# White-line areas at the L₂,₃ edges and the count of d holes

## What I want and what I assume

The 2p core level of Pd is split by spin–orbit coupling into $2p_{3/2}$ (the L₃ edge) and $2p_{1/2}$ (the L₂ edge). I want the areas $A_3$ and $A_2$ of the two white lines as functions of the number of 4d holes on the Pd atom, resolved into $h_{5/2}$ holes of $d_{5/2}$ character and $h_{3/2}$ of $d_{3/2}$ character. Then I want to invert the relation for a Pd–Ag alloy.

My premises:

1. Electrons are independent. The core hole leaves the valence orbitals unchanged, so the final states are the empty orbitals $|f\rangle$ of the ground state, each with occupation 0.
2. The light acts in the electric-dipole approximation. The core level $2p_j$ is full, with states $|jm\rangle$.
3. The sample is a polycrystal with randomly oriented grains.
4. The 4d part of every empty orbital in the white-line window has one common normalised radial function. The radial integral $R=\int u_{2p}\,r\,u_{4d}\,dr$ is the same for both core levels and for both $d_{3/2}$ and $d_{5/2}$.
5. The two edges are separated, and both windows cover the same empty d states. Everything that does not come from 2p→4d transitions on Pd has been subtracted.

By "hole count" I mean the 4d weight of the empty orbitals in that window, per Pd atom.

## From the cross-section to a trace

In SI units, with $\alpha$ the fine-structure constant, the absorption cross-section for polarisation $\boldsymbol\epsilon$ is

$$\sigma_j(\omega)=4\pi^2\alpha\,\hbar\omega\sum_{m}\sum_{f\,\text{empty}}|\langle f|\boldsymbol\epsilon\cdot\mathbf r|jm\rangle|^2\,\delta(E_f-E_j-\hbar\omega).$$

The prefactor $\hbar\omega$ differs between the two edges. I therefore divide it out before integrating and define

$$A_j=\int_{\text{window}}\frac{\sigma_j(\omega)}{\hbar\omega}\,d(\hbar\omega).$$

Each allowed transition now contributes its squared matrix element once. I write $A_3$ for $j=3/2$ and $A_2$ for $j=1/2$.

The average over grain orientations replaces $\epsilon_a\epsilon_b^*$ by an isotropic tensor of unit trace, which is $\delta_{ab}/3$. Hence

$$A_j=\frac{4\pi^2\alpha}{3}\sum_{a=x,y,z}\sum_{m}\sum_{f\,\text{empty}}|\langle jm|r_a|f\rangle|^2 .$$

The d part of an empty orbital is $\sum_\mu c_{f\mu}|\mu\rangle$, where $\mu$ runs over the ten d spin-orbitals. With $n_a=r_a/r$, premise 4 gives

$$\langle jm|r_a|f\rangle=R\sum_\mu c_{f\mu}\langle jm|n_a|\mu\rangle .$$

I collect the coefficients in the hole density matrix $\rho_{\mu\nu}=\sum_{f\,\text{empty}}c_{f\mu}c_{f\nu}^*$. The area becomes

$$A_j=C\,\mathrm{Tr}(\rho\,T_j),\qquad C=\frac{4\pi^2\alpha}{3}R^2,\qquad T_j=\sum_a P_d\,n_a\,\Pi_j\,n_a\,P_d .$$

Here $\Pi_j=\sum_m|jm\rangle\langle jm|$ projects on the core level in its angular and spin variables, and $P_d$ projects on $l=2$.

An empty orbital can also have an s part, which a 2p electron can reach. Could it interfere with the d part and spoil the subtraction in premise 5? The operator $\sum_a n_a\Pi_jn_a$ is invariant under joint rotations of orbit and spin, so it cannot connect different total angular momenta. The s part has $j'=1/2$ and the d part has $j'=3/2$ or $5/2$. The cross terms vanish, and the s contribution is a separate additive area.

## The projectors in terms of spin–orbit coupling

With $\mathbf L$ and $\mathbf S$ in units of $\hbar$,

$$\mathbf L\cdot\mathbf S=\tfrac12\left[j(j+1)-l(l+1)-\tfrac34\right].$$

For $l=1$ this is $1/2$ at $j=3/2$ and $-1$ at $j=1/2$. The linear functions which are 1 on one level and 0 on the other are

$$\Pi_{3/2}=\tfrac23\,(1+\mathbf L\cdot\mathbf S)\,P_p,\qquad \Pi_{1/2}=\tfrac13\,(1-2\,\mathbf L\cdot\mathbf S)\,P_p,$$

where $P_p$ projects on $l=1$.

Because $n_a$ does not act on spin, I can pull $\mathbf S$ out of the sum over $a$. Two purely orbital operators remain:

$$G=\sum_aP_d\,n_aP_pn_a\,P_d,\qquad V_k=\sum_aP_d\,n_aP_pL_kP_pn_a\,P_d .$$

$G$ is a scalar acting within the irreducible $l=2$ space, so by Schur's lemma $G=g\,P_d$. $V_k$ is a vector operator within the same space, so by the Wigner–Eckart theorem $V_k=\kappa L_k$. Two numbers, $g$ and $\kappa$, are left to find, and one state suffices for both.

## One state fixes both numbers

I take the stretched orbital $|l=2,m=2\rangle$. In the Condon–Shortley convention,

$$Y_{22}=\sqrt{\frac{15}{32\pi}}\,\sin^2\theta\,e^{2i\phi},\qquad Y_{11}=-\sqrt{\frac{3}{8\pi}}\,\sin\theta\,e^{i\phi}.$$

The factors $n_x$ and $n_y$ change the azimuthal number by one, and $n_z$ leaves it unchanged. Starting from $m=2$, the p state that can be reached is therefore $|11\rangle$, through $n_x$ and $n_y$. For $n_x=\sin\theta\cos\phi$,

$$\langle11|n_x|22\rangle=-\frac{3\sqrt5}{16\pi}\int_0^\pi\sin^5\theta\,d\theta\int_0^{2\pi}e^{i\phi}\cos\phi\,d\phi
=-\frac{3\sqrt5}{16\pi}\cdot\frac{16}{15}\cdot\pi=-\frac1{\sqrt5}.$$

For $n_y$ the azimuthal integral is $i\pi$ in place of $\pi$, so the matrix element is $-i/\sqrt5$. The squared moduli add up to

$$g=\langle22|G|22\rangle=\tfrac15+\tfrac15=\tfrac25 .$$

The intermediate state $|11\rangle$ has $L_z=1$, so $\langle22|V_z|22\rangle=\tfrac25\cdot1$. On the other hand $\langle22|\kappa L_z|22\rangle=2\kappa$. Therefore

$$\kappa=\tfrac15 .$$

Putting $g$ and $\kappa$ into the projectors, I get

$$T_{3/2}=\tfrac23\left(\tfrac25+\tfrac15\mathbf L\cdot\mathbf S\right)=\tfrac{2}{15}\,(2+\mathbf L\cdot\mathbf S),$$

$$T_{1/2}=\tfrac13\left(\tfrac25-\tfrac25\mathbf L\cdot\mathbf S\right)=\tfrac{2}{15}\,(1-\mathbf L\cdot\mathbf S),$$

where $\mathbf L\cdot\mathbf S$ now acts on the d shell.

## The areas

For $l=2$ the eigenvalues of $\mathbf L\cdot\mathbf S$ are $1$ at $j'=5/2$ and $-3/2$ at $j'=3/2$. The strength per hole, in units of $C$, follows by insertion:

| core level | $d_{5/2}$ hole | $d_{3/2}$ hole |
|---|---|---|
| $2p_{3/2}$ (L₃) | 2/5 | 1/15 |
| $2p_{1/2}$ (L₂) | 0 | 1/3 |
| sum | 2/5 | 2/5 |

The zero is the dipole selection rule: $j=1/2$ to $j'=5/2$ would need a change of two units.

The crystal field may mix $d_{3/2}$ and $d_{5/2}$, so $\rho$ may have elements between them. These drop out of the trace, because $T_j$ is diagonal in $j'$. Nor does the distribution of holes over $m'$ matter, because $T_j$ is a constant within each $j'$. What survives is $h_{j'}=\mathrm{Tr}(\rho P_{j'})$, with $P_{j'}$ the projector on $d_{j'}$:

$$\boxed{A_3=\frac{C}{15}\,(6h_{5/2}+h_{3/2}),\qquad A_2=\frac{C}{3}\,h_{3/2}}$$

Adding them, with $h=h_{5/2}+h_{3/2}$,

$$\boxed{A_3+A_2=\tfrac25\,C\,h}$$

The summed area counts the holes whatever their $j'$ character. This is the reason for using both edges.

How do the two areas change if the holes shift from $d_{5/2}$ to $d_{3/2}$ character while their total number stays the same? The plot shows $A_3$, $A_2$ and their sum, each divided by $Ch$, against the share $h_{3/2}/h$, with $C$ and $h$ held fixed. The L₃ area falls by exactly as much as the L₂ area rises, so the sum stays level at 2/5.

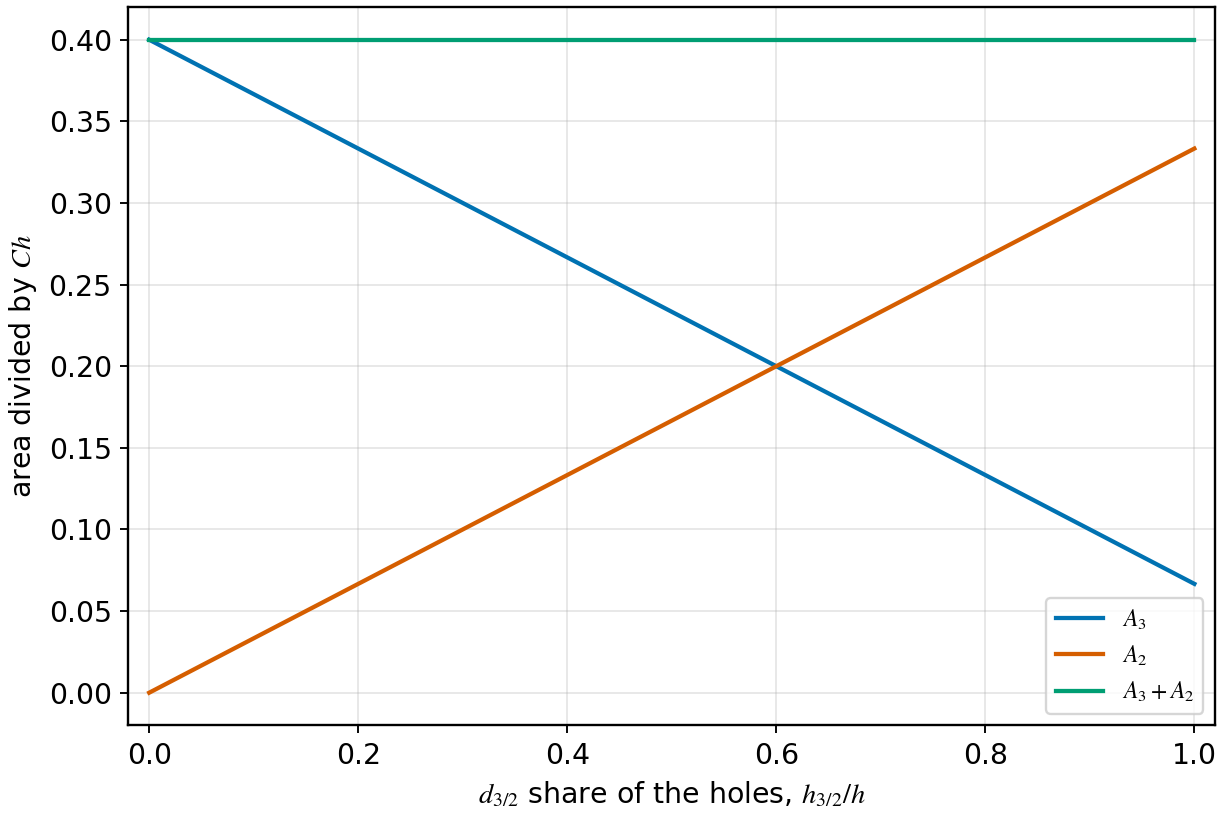

## What the ratio of the lines says

Dividing the two areas, for $h_{3/2}>0$,

$$\frac{A_3}{A_2}=\frac15+\frac65\,\frac{h_{5/2}}{h_{3/2}} .$$

I read off three cases.

- **Statistical holes.** If the holes follow the degeneracies, $h_{5/2}:h_{3/2}=6:4$, and the ratio is $2$.
- **All holes $d_{5/2}$.** Then $A_2=0$ and the L₂ white line vanishes, while $A_3=\tfrac25Ch$ carries the whole sum.
- **All holes $d_{3/2}$.** The ratio is $1/5$, the smallest value it can take.

The departure from $2:1$ has a direct meaning. Let $\Lambda=\mathrm{Tr}(\rho\,\mathbf L\cdot\mathbf S)=h_{5/2}-\tfrac32h_{3/2}$ be the spin–orbit expectation value summed over the holes. From the operator forms,

$$A_3=\frac{2C}{15}(2h+\Lambda),\qquad A_2=\frac{2C}{15}(h-\Lambda),$$

so that

$$A_3-2A_2=\tfrac25\,C\,\Lambda,\qquad \frac{\Lambda}{h}=\frac{A_3-2A_2}{A_3+A_2}.$$

The constant $C$ has cancelled from the last ratio.

This also settles a question I had about crystal-field states. Suppose each hole is a real d orbital times a fixed spin state. In a real orbital the expectation value of $\mathbf L$ is zero, since $\mathbf L$ is an imaginary differential operator and its expectation value must be real. Then $\Lambda=0$ and the lines stand at $2:1$, however strongly the crystal field has split the orbitals. Splitting the d shell is not enough to move the ratio; the holes need a net $\mathbf L\cdot\mathbf S$.

## Inversion

The L₂ area gives $h_{3/2}$ at once. Substituting it in $A_3$ gives $6h_{5/2}=(15A_3-3A_2)/C$. So

$$h_{3/2}=\frac{3A_2}{C},\qquad h_{5/2}=\frac{5A_3-A_2}{2C},\qquad h=\frac{5(A_3+A_2)}{2C}.$$

Since $h_{5/2}$ cannot be negative, the premises require $A_3\ge A_2/5$. I can use that as a check on the subtraction.

To avoid calculating $R$, I calibrate with a reference whose hole count $h^{\rm ref}$ is specified and which has the same $C$:

$$C=\frac{5(A_3^{\rm ref}+A_2^{\rm ref})}{2h^{\rm ref}},\qquad \frac{h}{h^{\rm ref}}=\frac{A_3+A_2}{A_3^{\rm ref}+A_2^{\rm ref}} .$$

In an alloy the areas must be taken per Pd atom. If the absorption is normalised per atom of either kind and $x$ is the Pd fraction, the reading is $a_j=xA_j$, so I divide by $x$. Pd atoms with different surroundings may have different $\rho$. The areas are linear in $\rho$, so with a common $C$ the inversion returns the averages of $h_{5/2}$ and $h_{3/2}$ over the Pd atoms.

## Numerical illustration: a model Pd–Ag alloy

I take a model alloy with Pd fraction $x=$ 0.70 and a pure Pd reference. The readings below are illustrative, and all areas are in one common unit $u$. For the reference I assume a total of 0.36 d holes per atom in the window.

The reference areas are $A_3^{\rm ref}=$ 1.00 and $A_2^{\rm ref}=$ 0.30. They fix the constant at $C=$ 9.03 $u$ per hole.

The alloy readings per atom of either kind are $a_3=$ 0.42 and $a_2=$ 0.14. Division by $x$ gives $A_3=$ 0.600 and $A_2=$ 0.200 per Pd atom. The inversion then yields:

| per Pd atom | reference | alloy |
|---|---|---|
| $h_{5/2}$ | 0.260 | 0.155 |
| $h_{3/2}$ | 0.0997 | 0.0665 |
| $h$ | 0.36 | 0.222 |
| $A_3/A_2$ | 3.33 | 3.00 |
| $\Lambda/h$ | 0.308 | 0.250 |

In this model the Pd atom in the alloy keeps a fraction 0.615 of the reference holes. That fraction does not depend on the assumed $h^{\rm ref}$, because it is a ratio of summed areas. The ratio $A_3/A_2$ exceeds 2 in both samples, so both have more $d_{5/2}$ holes than the statistical share.

What if I had used one edge alone? Scaling $h^{\rm ref}$ by the L₃ areas gives 0.216 holes, and scaling by the L₂ areas gives 0.240. The two disagree because the $d_{3/2}$ share of the holes changes from 0.277 to 0.300. The summed areas give 0.222 holes per Pd atom, which lies between the two estimates and, under the stated premises, is the count for the model alloy.